# Threshold and switching times of a nematic phase shifter in a silicon slot

## Question

A slot of width $d$ between two parallel silicon rails is filled with a nematic liquid crystal. At zero voltage the director lies parallel to the rails. A voltage $V$ between the rails turns it towards the slot normal and so changes the phase of light guided along the slot.

- **(a)** Find the energy per unit wall area at fixed voltage.
- **(b)** Show that reorientation starts at $V_{\rm th}=\pi\sqrt{K_1/(\varepsilon_0\Delta\varepsilon)}$.
- **(c)** Derive the small-angle equation of motion and solve it by modes.
- **(d)** Find the time constants of relaxation and of initial growth.
- **(e)** Find the corresponding time constants of the optical phase.
- **(f)** Evaluate the results for a slot of width 150 nm.

## Premises and conventions

SI units are used. The $x$ axis runs along the guide, $y$ along its height and $z$ across the slot, with walls at $z=0$ and $z=d$. A prime denotes $\partial/\partial z$.

1. The director stays in the $xz$ plane and depends on $z$ and time alone:
$$\mathbf n=(\cos\theta,\,0,\,\sin\theta),\qquad \theta=\theta(z,t).$$
2. Anchoring is strong and planar, so $\theta(0,t)=\theta(d,t)=0$. Profiles are smooth up to the walls.
3. The Frank constants of splay and bend, $K_1$ and $K_3$, are positive.
4. The rails are equipotentials, and $V$ is the voltage across the nematic itself. The nematic contains no free charge and carries no conduction current. Flexoelectric polarisation is left out of the model.
5. The relative permittivity is $\varepsilon_\perp>0$ perpendicular to the director and $\varepsilon_\perp+\Delta\varepsilon$ along it, with $\Delta\varepsilon>0$. Both are constant at the drive frequencies, and the field is quasi-static.
6. The motion is overdamped with rotational viscosity $\gamma$. Fluid flow and director inertia are left out of the model.

A time constant means the time in which an amplitude changes by a factor $e$.

## Solution (a): energy at fixed voltage

**Elastic part.** The Frank energy density is
$$f=\tfrac12K_1(\nabla\cdot\mathbf n)^2+\tfrac12K_2(\mathbf n\cdot\nabla\times\mathbf n)^2+\tfrac12K_3|\mathbf n\times(\nabla\times\mathbf n)|^2 .$$
For the director of premise 1,
$$\nabla\cdot\mathbf n=\cos\theta\,\theta',\qquad \nabla\times\mathbf n=(0,\,-\sin\theta\,\theta',\,0).$$
The curl is perpendicular to $\mathbf n$. The twist term therefore vanishes, and the bend term contains the full squared length of the curl:
$$f=\tfrac12\left(K_1\cos^2\theta+K_3\sin^2\theta\right)\theta'^2 .$$

**Electric part.** The walls are equipotentials and nothing depends on $x$ or $y$, so the electric field points along $z$. The permittivity component that relates $D_z$ to $E_z$ is
$$\varepsilon(\theta)=\varepsilon_\perp+\Delta\varepsilon\sin^2\theta .$$
Without free charge, $\nabla\cdot\mathbf D=0$ makes $D_z$ independent of $z$. The voltage is then, up to the choice of sign,
$$V=\int_0^d E_z\,dz=\frac{D_z}{\varepsilon_0}\int_0^d\frac{dz}{\varepsilon(\theta)} .$$
The capacitance per unit area follows as
$$C=\frac{D_z}{V}=\varepsilon_0\left[\int_0^d\frac{dz}{\varepsilon(\theta)}\right]^{-1}.$$

The field stores $\tfrac12CV^2$. The source that holds the voltage fixed contributes the potential energy $-CV^2$, because it delivers the charge $CV$ at voltage $V$. The sum is $-\tfrac12CV^2$. The quantity to be minimised at fixed voltage is therefore
$$G[\theta]=\frac12\int_0^d\left(K_1\cos^2\theta+K_3\sin^2\theta\right)\theta'^2dz-\frac{\varepsilon_0V^2}{2}\left[\int_0^d\frac{dz}{\varepsilon(\theta)}\right]^{-1}.$$
In the planar state $\theta=0$ it has the value $G_0=-\varepsilon_0\varepsilon_\perp V^2/(2d)$.

## Solution (b): threshold

The proof has two halves. Up to $V_{\rm th}$ no profile of any amplitude has an energy as low as the planar state. Above $V_{\rm th}$ a tilted profile has a lower one.

**An integral inequality.** Let $u(z)$ be smooth with $u(0)=u(d)=0$. Write $u=w\sin(\pi z/d)$. The factor $w$ stays finite at the walls because $u$ vanishes there with finite slope. Differentiation gives
$$u'^2=w'^2\sin^2\frac{\pi z}{d}+\frac{\pi}{d}(w^2)'\sin\frac{\pi z}{d}\cos\frac{\pi z}{d}+\frac{\pi^2}{d^2}w^2\cos^2\frac{\pi z}{d}.$$
Integrate the middle term by parts. Its boundary term vanishes with the sine, and what remains is
$$-\frac{\pi^2}{d^2}\int_0^d w^2\left(\cos^2\frac{\pi z}{d}-\sin^2\frac{\pi z}{d}\right)dz .$$
The cosine terms cancel, so
$$\int_0^d\left(u'^2-\frac{\pi^2}{d^2}u^2\right)dz=\int_0^d w'^2\sin^2\frac{\pi z}{d}\,dz\ \ge 0 .$$

**A bound on the electric part.** The Cauchy–Schwarz inequality for the functions $\sqrt{\varepsilon}$ and $1/\sqrt{\varepsilon}$ reads
$$d^2\le\int_0^d\varepsilon(\theta)\,dz\int_0^d\frac{dz}{\varepsilon(\theta)} .$$
It follows that
$$\left[\int_0^d\frac{dz}{\varepsilon(\theta)}\right]^{-1}\le\frac{1}{d^2}\int_0^d\varepsilon(\theta)\,dz=\frac{\varepsilon_\perp}{d}+\frac{\Delta\varepsilon}{d^2}\int_0^d\sin^2\theta\,dz .$$

**Stability up to the threshold.** Set $u=\sin\theta$, which vanishes at both walls. Since $u'=\cos\theta\,\theta'$, the splay energy density is $\tfrac12K_1u'^2$. Likewise $(\cos\theta)'=-\sin\theta\,\theta'$, so the bend energy density is $\tfrac12K_3[(\cos\theta)']^2$. With the electric bound,
$$G-G_0\ge\frac12\int_0^d\left(K_1u'^2-\frac{\varepsilon_0\Delta\varepsilon V^2}{d^2}u^2\right)dz+\frac{K_3}{2}\int_0^d[(\cos\theta)']^2dz .$$
Now define
$$\boxed{V_{\rm th}=\pi\sqrt{\frac{K_1}{\varepsilon_0\Delta\varepsilon}}},\qquad v=\frac{V}{V_{\rm th}} .$$
Then $\varepsilon_0\Delta\varepsilon V^2=\pi^2K_1v^2$, and the integral inequality gives
$$G-G_0\ge\frac{\pi^2K_1}{2d^2}(1-v^2)\int_0^d\sin^2\theta\,dz+\frac{K_3}{2}\int_0^d[(\cos\theta)']^2dz .$$
For $v\le1$ neither term is negative. If $G=G_0$, the last term requires $\cos\theta$ to be constant. The wall condition sets this constant to 1, and continuity then gives $\theta=0$ throughout. The planar state is thus the unique minimum for every $V\le V_{\rm th}$.

**Instability above the threshold.** For small $\theta$,
$$\int_0^d\frac{dz}{\varepsilon(\theta)}=\frac{d}{\varepsilon_\perp}-\frac{\Delta\varepsilon}{\varepsilon_\perp^2}\int_0^d\theta^2dz+O(\theta^4).$$
The reciprocal is
$$\left[\int_0^d\frac{dz}{\varepsilon(\theta)}\right]^{-1}=\frac{\varepsilon_\perp}{d}+\frac{\Delta\varepsilon}{d^2}\int_0^d\theta^2dz+O(\theta^4).$$
The elastic density is $\tfrac12K_1\theta'^2$ up to terms of fourth order in the amplitude. Hence $G=G_0+G_2+O(\theta^4)$ with
$$G_2=\frac12\int_0^d\left(K_1\theta'^2-\frac{\varepsilon_0\Delta\varepsilon V^2}{d^2}\theta^2\right)dz .$$
Insert $\theta=a\sin(\pi z/d)$. The squares of sine and cosine each integrate to $d/2$, so
$$G-G_0=\frac{\pi^2K_1}{4d}(1-v^2)a^2+O(a^4).$$
For $v>1$ this is negative at sufficiently small nonzero $a$. The planar state is then no longer the minimum, so reorientation starts at $V_{\rm th}$.

The width has cancelled. A narrower slot raises the elastic cost as $1/d^2$, and at given voltage it raises the squared field by the same factor. The constants $K_3$ and $\varepsilon_\perp$ do not enter the threshold either.

## Solution (c): small-angle motion

The viscous torque density is $-\gamma\,\partial\theta/\partial t$. It balances the elastic and electric torque density $-\delta G/\delta\theta$:
$$\gamma\frac{\partial\theta}{\partial t}=-\frac{\delta G}{\delta\theta}.$$
To first order in $\theta$ the right-hand side follows from $G_2$. Vary $\theta$ by $\eta(z)$ with $\eta(0)=\eta(d)=0$ and integrate the elastic term by parts:
$$\delta G_2=\int_0^d\left(-K_1\theta''-\frac{\varepsilon_0\Delta\varepsilon V^2}{d^2}\theta\right)\eta\,dz .$$
The bracket is the functional derivative, so
$$\gamma\frac{\partial\theta}{\partial t}=K_1\theta''+\frac{\varepsilon_0\Delta\varepsilon V^2}{d^2}\theta .$$

Define the mode amplitudes
$$a_n(t)=\frac2d\int_0^d\theta(z,t)\sin\frac{n\pi z}{d}\,dz,\qquad n=1,2,3,\dots$$
Multiply the equation of motion by $(2/d)\sin(n\pi z/d)$ and integrate over the slot. Two integrations by parts turn the elastic term into $-K_1(n\pi/d)^2a_n$. The boundary terms vanish because both $\theta$ and the sine are zero at the walls. The result is
$$\gamma\frac{da_n}{dt}=\left(\frac{\varepsilon_0\Delta\varepsilon V^2}{d^2}-\frac{n^2\pi^2K_1}{d^2}\right)a_n .$$
With the time
$$\tau_0=\frac{\gamma d^2}{\pi^2K_1}$$
and $\varepsilon_0\Delta\varepsilon V^2=\pi^2K_1v^2$, this becomes
$$\frac{da_n}{dt}=\frac{v^2-n^2}{\tau_0}\,a_n .$$
At constant voltage the solution is
$$a_n(t)=a_n(0)\exp\left[\frac{(v^2-n^2)t}{\tau_0}\right].$$

Relative to the first mode, mode $n$ changes by the factor $\exp[-(n^2-1)t/\tau_0]$. This factor does not depend on voltage. If $a_1(0)\ne0$, the first mode therefore gains on every other one, both in growth and in relaxation.

**Alternating drive.** Let the voltage have period $T$ and root-mean-square value $V_{\rm rms}$. The mode equation still holds at each instant, with $v^2=V(t)^2/V_{\rm th}^2$. Integration over one period gives
$$\frac{a_1(t+T)}{a_1(t)}=\exp\left[\frac{T}{\tau_0}\left(\frac{V_{\rm rms}^2}{V_{\rm th}^2}-1\right)\right].$$
Over whole periods, the linear equation thus gives the same change as a constant voltage equal to $V_{\rm rms}$.

## Solution (d): relaxation and initial growth

**Relaxation.** After the voltage is removed, $v=0$ and the first mode obeys $a_1(t)=a_1(0)e^{-t/\tau_0}$. The small-angle relaxation time constant is
$$\boxed{\tau_{\rm off}=\tau_0=\frac{\gamma d^2}{\pi^2K_1}} .$$

**Growth.** For $v>1$ the first mode obeys $a_1(t)=a_1(0)e^{t/\tau_{\rm on}}$ with
$$\boxed{\tau_{\rm on}=\frac{\tau_0}{(V/V_{\rm th})^2-1}=\frac{\gamma d^2}{\varepsilon_0\Delta\varepsilon V^2-\pi^2K_1}} .$$
The second form follows on inserting $\tau_0$ and $V_{\rm th}$.

Four consequences follow.

- At fixed $V$, both time constants scale as $d^2$. Halving the width divides them by four and leaves the threshold unchanged.
- Growth has a shorter time constant than relaxation when $V>\sqrt2\,V_{\rm th}$.
- As $V$ approaches $V_{\rm th}$ from above, $\tau_{\rm on}$ grows without bound.
- An amplitude $a_1(0)=0$ stays zero in the linear equation. The time to reach a given angle therefore depends on the initial tilt as well as on $\tau_{\rm on}$.

For growth from a small amplitude $a_i$ to a larger small amplitude $a_f$, the solution gives
$$t_{\rm up}=\tau_{\rm on}\ln\frac{a_f}{a_i}.$$
The return from $a_f$ to $a_i$ at zero voltage takes
$$t_{\rm down}=\tau_0\ln\frac{a_f}{a_i}.$$
Their ratio is $t_{\rm down}/t_{\rm up}=(V/V_{\rm th})^2-1$, whatever the two amplitudes are.

## Solution (e): time constants of the optical phase

Four further premises are needed. The guide is mirror symmetric about the plane $z=d/2$. The nematic in the slot is the one part whose optical permittivity changes. The director is treated as frozen while the light passes. The guided mode is non-degenerate, so that its propagation constant $\beta$ is a smooth function of the tilt amplitude $a$ in $\theta=a\sin(\pi z/d)$.

Reflection in the mid-plane replaces $z$ by $d-z$ and reverses $n_z$. The sine profile is unchanged by the first operation, and the second replaces $\theta$ by $-\theta$. The optical permittivity tensor is built from $n_in_j$, so the reflected guide is the guide with amplitude $-a$. Reflection leaves the frequency and the propagation constant along $x$ unchanged. Therefore
$$\beta(a)=\beta(-a).$$
The expansion of $\beta$ contains no odd powers of $a$. For a guide of length $L$ the phase shift relative to the planar state is
$$\Delta\phi=L[\beta(a)-\beta(0)]=\tfrac12L\beta''(0)a^2+O(a^4),$$
where $\beta''(0)$ is the second derivative with respect to $a$, taken to be nonzero.

To leading order the phase follows $a^2$. During relaxation $a^2\propto e^{-2t/\tau_0}$, and during initial growth $a^2\propto e^{2t/\tau_{\rm on}}$. The phase time constants are therefore
$$\tau_{\phi,\rm off}=\frac{\tau_0}{2},\qquad \tau_{\phi,\rm on}=\frac{\tau_{\rm on}}{2}.$$

## Solution (f): numerical illustration

The slot has width $d$ = 150 nm. Its filling is a model nematic that stands in for 5CB, with these assumed constants:

- splay constant $K_1$ = 6 × 10⁻¹² N,
- dielectric anisotropy $\Delta\varepsilon$ = 10,
- rotational viscosity $\gamma$ = 0.08 Pa s.

The applied voltage is 1.5 V, either constant or as a root-mean-square value over whole periods. The amplitude is taken to grow from an assumed initial tilt of 0.01 rad to an assumed final tilt of 0.1 rad, and then to return. The linear equation is used over this whole interval.

**Threshold.**
$$V_{\rm th}=\pi\sqrt{\frac{K_1}{\varepsilon_0\Delta\varepsilon}}$$
gives 0.818 V. The drive ratio is $V/V_{\rm th}$ = 1.83. It lies between 1 and 2, so $v^2-n^2$ is positive for $n=1$ and negative for every higher mode. The first mode alone grows.

**Times.** The formulas of parts (d) and (e) give:

| Quantity | Formula | Value |
|---|---|---|
| Director relaxation | $\tau_0=\gamma d^2/(\pi^2K_1)$ | 3.04 × 10⁻⁵ s |
| Director growth | $\tau_{\rm on}=\tau_0/(v^2-1)$ | 1.29 × 10⁻⁵ s |
| Phase relaxation | $\tau_0/2$ | 1.52 × 10⁻⁵ s |
| Phase growth | $\tau_{\rm on}/2$ | 6.43 × 10⁻⁶ s |
| Rise between the two tilts | $\tau_{\rm on}\ln(a_f/a_i)$ | 2.96 × 10⁻⁵ s |
| Return between the two tilts | $\tau_0\ln(a_f/a_i)$ | 7.00 × 10⁻⁵ s |

The return takes 2.36 times as long as the rise, which equals $v^2-1$. Since the material constants are assumed, these values belong to the model nematic and are not measured properties of 5CB.

The voltage $V$ applied during growth is varied above threshold, with the slot width held at 150 nm and the material constants at the values assumed above; the director time constant of growth is plotted beside that of relaxation at zero voltage. Growth slows sharply as $V$ comes down towards $V_{\rm th}$, and it has the shorter time constant once $V$ exceeds $\sqrt2\,V_{\rm th}$ = 1.16 V.

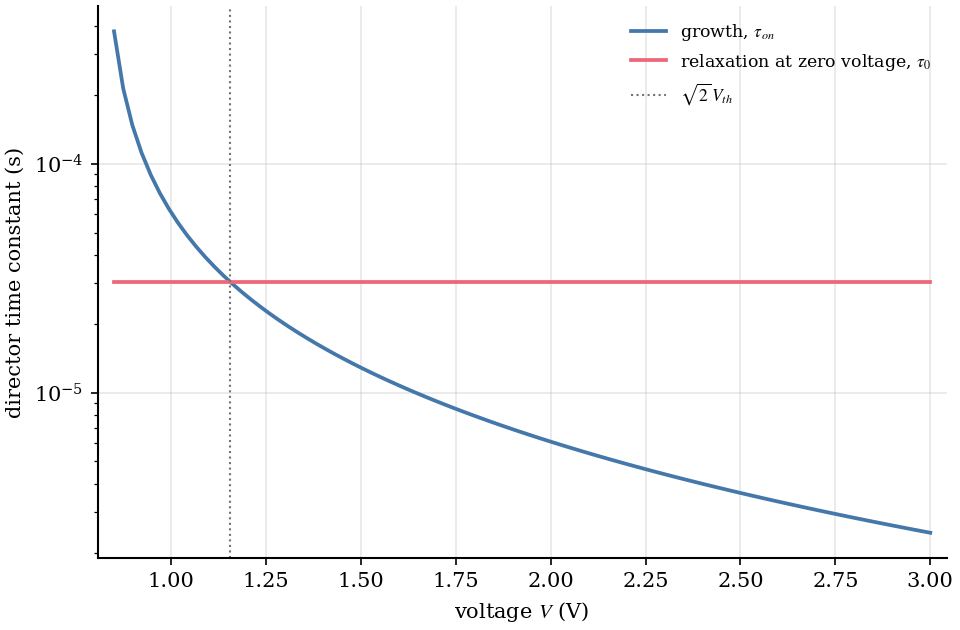

